# Closure of a cold trap tube by ZrCl₄: solution key

## Question

Nitrogen carrying ZrCl₄ vapour enters a narrow cold trap tube of inner radius $R$ = 4 mm (standard error 0.02 mm). The tube is lined with sleeves of length $\Delta$ = 50 mm, numbered from the inlet, whose inner surface is the tube wall. After a run of $t_r$ = 7200 s the deposit on each sleeve is weighed. Two runs differ in the volume flow $Q$, taken at trap temperature and pressure, and share the same inlet gas. The readings are made up for this exercise and rounded to the milligram.

| Run | $Q$ (cm³/s) | $m_1$ (mg) | $m_2$ (mg) | $m_3$ (mg) |
|---|---|---|---|---|
| A | 10 | 360 | 179 | 91 |
| B | 15 | 397 | 251 | 160 |

Each weighing has an independent standard error $\sigma$ = 2 mg. The flow meter has a relative scale error, common to both runs, with standard error 1%. The deposit has an assumed density $\rho_s$ = 2 g/cm³, taken without error.

Find the diffusivity $D$ of the vapour, its inlet concentration $c_0$ and the time $t_c$ at which the inlet closes. Derive the errors of all three.

**Conventions and premises.** $c$ is the flow-averaged mass concentration of vapour in excess of saturation at the wall, and $c_0$ is its inlet value. The Sherwood number $Sh$ is based on the local diameter $2a$, so the wall flux is $j = Sh\,D\,c/(2a)$. The vapour is dilute, and gas and wall share one uniform temperature. All vapour that reaches the wall in excess of saturation deposits there, and none condenses in the gas. The flow is laminar with a locally parabolic profile, the bore $a(z,t)$ varies slowly along $z$, axial diffusion is neglected, and the concentration profile is developed from the inlet on. $Q$ and $c_0$ are constant during a run.

## (a) Decay length and Sherwood number (6 marks)

With $x=r/a(z)$, the axial velocity is $u_z = \dfrac{2Q}{\pi a^2}(1-x^2)$. The flow inside a given $x$ is $Q(2x^2-x^4)$, which doesn't depend on $z$. Surfaces of constant $x$ are therefore stream surfaces, and the gas is carried along them. For the local excess concentration $C(x,z)$, advection balances radial diffusion:

$$\frac{2Q}{\pi a^2}(1-x^2)\,\frac{\partial C}{\partial z}=\frac{D}{a^2}\,\frac1x\frac{\partial}{\partial x}\left(x\frac{\partial C}{\partial x}\right).$$

The factor $1/a^2$ cancels, so the local bore drops out. The developed profile $C\propto X(x)\,e^{-z/L}$ obeys

$$X''+\frac{X'}{x}+\lambda^2(1-x^2)X=0,\qquad X(1)=0,\qquad \lambda^2=\frac{2Q}{\pi D L}.$$

The solution that is regular on the axis is $X=e^{-\lambda x^2/2}M\!\left(\tfrac12-\tfrac{\lambda}{4},1,\lambda x^2\right)$, with Kummer's function $M$. The lowest positive root of $M(\tfrac12-\tfrac{\lambda}{4},1,\lambda)=0$ is $\lambda$ = 2.7044.

The vapour balance over a slice of tube gives

$$Q\frac{dc}{dz}=-2\pi a\,j=-\pi\,Sh\,D\,c
\quad\Rightarrow\quad c=c_0e^{-z/L},\qquad L=\frac{Q}{\pi\,Sh\,D}.$$

Comparison with $\lambda^2$ yields $Sh=\lambda^2/2$ = 3.657.

## (b) Growth of the deposit and closure (4 marks)

The solid gains what the gas loses at the wall:

$$\rho_s\frac{\partial a}{\partial t}=-\frac{Sh\,D\,c}{2a}
\quad\Rightarrow\quad
a^2=R^2-\frac{Sh\,D\,c_0\,t}{\rho_s}\,e^{-z/L}.$$

The integration over time is direct because $c(z)$ does not depend on $a$. The right-hand side reaches zero first at $z=0$, at

$$t_c=\frac{\rho_sR^2}{Sh\,D\,c_0}.$$

A larger flow at the same $c_0$ lengthens the deposit in proportion to $Q$ and leaves $t_c$ unchanged. If instead the excess feed $G=Qc_0$ is held fixed, then $t_c=\rho_sR^2Q/(Sh\,D\,G)$ grows in proportion to $Q$.

That a larger flow at the same $c_0$ lengthens the deposit but leaves $t_c$ unchanged is seen in the bore radius $a(z,t)$, plotted at $t_c/2$ and at $t_c$ for $Q$ = 10 and 15 cm³/s. The clean radius is $R$ = 4 mm, and $D$ = 0.1207 cm²/s is the value found below. At each time the curves for the two flows start from the same radius at the inlet, which reaches zero at $t_c$, while farther down the tube the larger flow leaves the narrower bore.

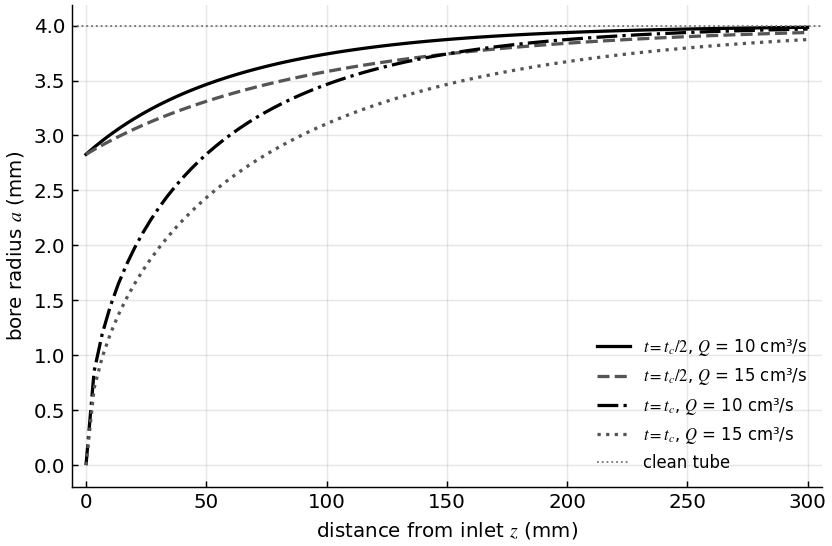

The gas profile was treated as steady while the wall moves. The transit time through one decay length of clean tube is $\pi R^2L/Q=R^2/(Sh\,D)=t_c\,c_0/\rho_s$. With the values found below, $c_0/\rho_s$ = 5.0 × 10⁻⁶.

## (c) Inversion of the weighings (6 marks)

The deposit per unit length after the run is $\pi\,Sh\,D\,c_0t_r\,e^{-z/L}$. Integration over sleeve $n$ gives

$$m_n=Qc_0t_r(1-q)\,q^{\,n-1},\qquad q=e^{-\Delta/L}.$$

Hence $q=m_2/m_1$. With $\ell=\ln(m_1/m_2)=\Delta/L$,

$$D=\frac{Q\,\ell}{\pi\,Sh\,\Delta},\qquad
c_0=\frac{m_1^2}{(m_1-m_2)\,Q\,t_r}.$$

In the product $D c_0$ the flow cancels, and so does $Sh$ in $Sh\,D$:

$$t_c=\frac{\pi\rho_sR^2\Delta\,t_r\,(m_1-m_2)}{m_1^2\,\ell}.$$

The closure time thus follows from two weighings without a flow reading.

**Check with the third sleeve.** The model requires $m_3=m_2^2/m_1$. The residual $m_3-m_2^2/m_1$ has the standard error $\sigma\sqrt{1+4q^2+q^4}$, since its derivatives with respect to $m_3$, $m_2$ and $m_1$ are $1$, $-2q$ and $q^2$.

| Run | Residual (mg) | Standard error (mg) |
|---|---|---|
| A | 2.0 | 2.9 |
| B | 1.3 | 3.3 |

Both residuals are smaller than their standard errors, so the readings are compatible with the exponential.

## (d) How the errors carry through (8 marks)

To first order in the errors, differentiation of the three formulas gives

$$\frac{\delta D}{D}=\frac{\delta Q}{Q}+\frac1\ell\left(\frac{\delta m_1}{m_1}-\frac{\delta m_2}{m_2}\right),$$

$$\frac{\delta c_0}{c_0}=-\frac{\delta Q}{Q}+\frac{1-2q}{1-q}\,\frac{\delta m_1}{m_1}+\frac{q}{1-q}\,\frac{\delta m_2}{m_2},$$

$$\frac{\delta t_c}{t_c}=\frac{2\,\delta R}{R}-(1+g)\frac{\delta m_1}{m_1}+g\,\frac{\delta m_2}{m_2},\qquad g=\frac1\ell-\frac{q}{1-q}.$$

The coefficients of the two weighings in the last line add up to $-1$, as they must: scaling both masses by a common factor divides $t_c$ by that factor.

For independent weighings, with $\varepsilon_n=\sigma/m_n$, the weighing parts of the relative standard errors are

$$s_D=\frac{\sqrt{\varepsilon_1^2+\varepsilon_2^2}}{\ell},\quad
s_c=\frac{\sqrt{(1-2q)^2\varepsilon_1^2+q^2\varepsilon_2^2}}{1-q},\quad
s_t=\sqrt{(1+g)^2\varepsilon_1^2+g^2\varepsilon_2^2}.$$

As $\ell\to0$ at fixed $\varepsilon_n$, $s_D$ diverges while $g\to\tfrac12$ and $s_t$ stays finite. Sleeves short compared with $L$ then determine the closure time better than the diffusivity.

**Correlation.** The errors of $D$ and $c_0$ share the flow reading and the weighings, so they may not be combined as if independent. For run A that mistaken combination would give a relative error of 2.5% for $D c_0$. The correct value is $s_t$ = 0.94%. The flow error enters $D$ and $c_0$ with opposite signs and cancels in the product.

## (e) Numerical results (6 marks)

The errors in this table are the weighing parts.

| Quantity | Run A | Run B |
|---|---|---|
| $L$ (mm) | 71.6 ± 1.3 | 109.1 ± 2.2 |
| $D$ (cm²/s) | 0.1216 ± 0.0022 | 0.1197 ± 0.0025 |
| $c_0$ (g/m³) | 9.94 ± 0.11 | 10.00 ± 0.14 |
| $t_c$ (h) | 20.09 ± 0.19 | 20.31 ± 0.17 |

The two closure times differ by 0.22 h. The errors of $R$ and $\rho_s$ are common factors that cannot produce a difference between equal closure times. The standard error of the difference is therefore the root of the summed squares of the weighing parts, 0.25 h. The difference is smaller than this, so the data are compatible with a closure time independent of flow.

For the final values take the plain mean of the two runs. Its weighing error is $\tfrac12\sqrt{s_A^2+s_B^2}$, with $s_A$ and $s_B$ the absolute weighing errors. The common errors do not average out and are added in quadrature afterwards: $\delta Q/Q$ for $D$ and $c_0$, and $2\,\delta R/R$ for $t_c$.

- $D$ = 0.1207 ± 0.0020 cm²/s
- $c_0$ = 9.97 ± 0.13 g/m³
- $t_c$ = 20.2 ± 0.2 h

The closure time is proportional to the assumed $\rho_s$. The values of $D$ and $c_0$ do not depend on it.

## (f) Reach of the extrapolation (4 marks)

Let $\tau=t/t_c$, so that $a^2=R^2(1-\tau e^{-z/L})$. The mean velocity $U=Q/(\pi a^2)$ falls along the tube as the bore widens downstream. The ratio of the inertial scale $U|dU/dz|$ to the viscous scale $\nu U/a^2$, with kinematic viscosity $\nu$, is at the inlet

$$\frac{a^2}{\nu}\left|\frac{dU}{dz}\right|_{z=0}=\frac{Q}{\pi\nu L}\,\frac{\tau}{1-\tau}=\frac{Sh\,D}{\nu}\,\frac{\tau}{1-\tau}.$$

This ratio, too, is independent of $Q$. For an assumed $\nu$ = 0.25 cm²/s, run A ends at $\tau$ = 0.10 with a ratio of 0.20. The ratio grows without bound as $\tau\to1$. The slope of the bore at the inlet, $\dfrac{da}{dz}=\dfrac{R\,\tau}{2L\sqrt{1-\tau}}$, does so as well.

The weighings therefore test the model during the early growth of the deposit. The stated $t_c$ extrapolates the linear fall of $a^2$ to zero, under the premise that $Sh$ and $Q$ keep their values until closure.